# Choosing two fields for a strain test

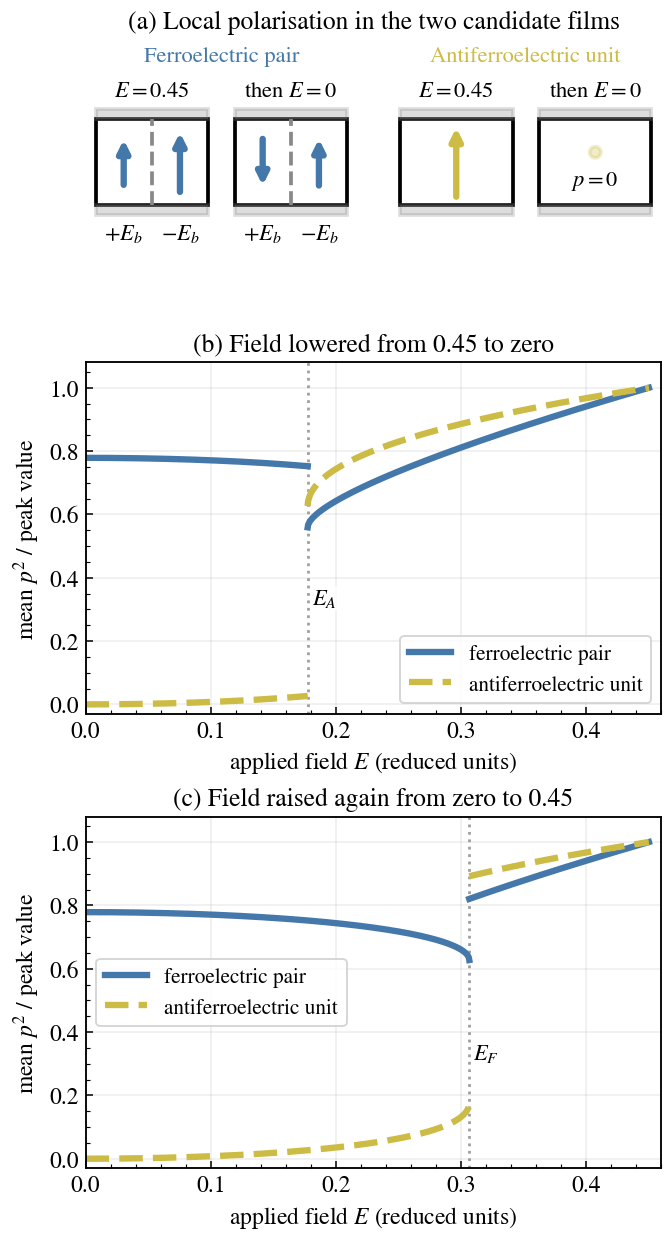

A film with a pinched loop may be antiferroelectric, or ferroelectric with opposite internal biases $\pm E_b$. We want two field settings at which the sign of the strain change tells these models apart.

**Derivation.** Each ferroelectric region is a double well with bias $b=\pm E_b$. Its polarisation $p$ obeys

$$p^3-ap-(E-b)=0,\qquad a>0.$$

A state vanishes where two roots merge, at $|p|=r=\sqrt{a/3}$. The three roots sum to zero, so the region lands at $2r$ with opposite sign. Its $p^2$ quadruples, whichever way it switches. Only one region of the pair switches, so the mean rises by

$$\Delta\langle p^2\rangle=\frac{4r^2-r^2}{2}=\frac{3r^2}{2}.$$

**Test.** The blue step must point upwards and have the same height in both sweeps. In (b) it runs from about 0.56 to 0.75; lay that height against the blue gap in (c).

**Choice.** Use the falling sweep, where the yellow step has the opposite sign. Take the second reading at $E=0$. For the first, carry the blue zero-field level in (b) rightwards to the other blue branch: choose a field between $E_A$ and that crossing. Beyond it, both models lose $\langle p^2\rangle$. This assumes electrostrictive strain proportional to $p^2$, with a coefficient of known sign, and a nonpolar antiferroelectric ground state.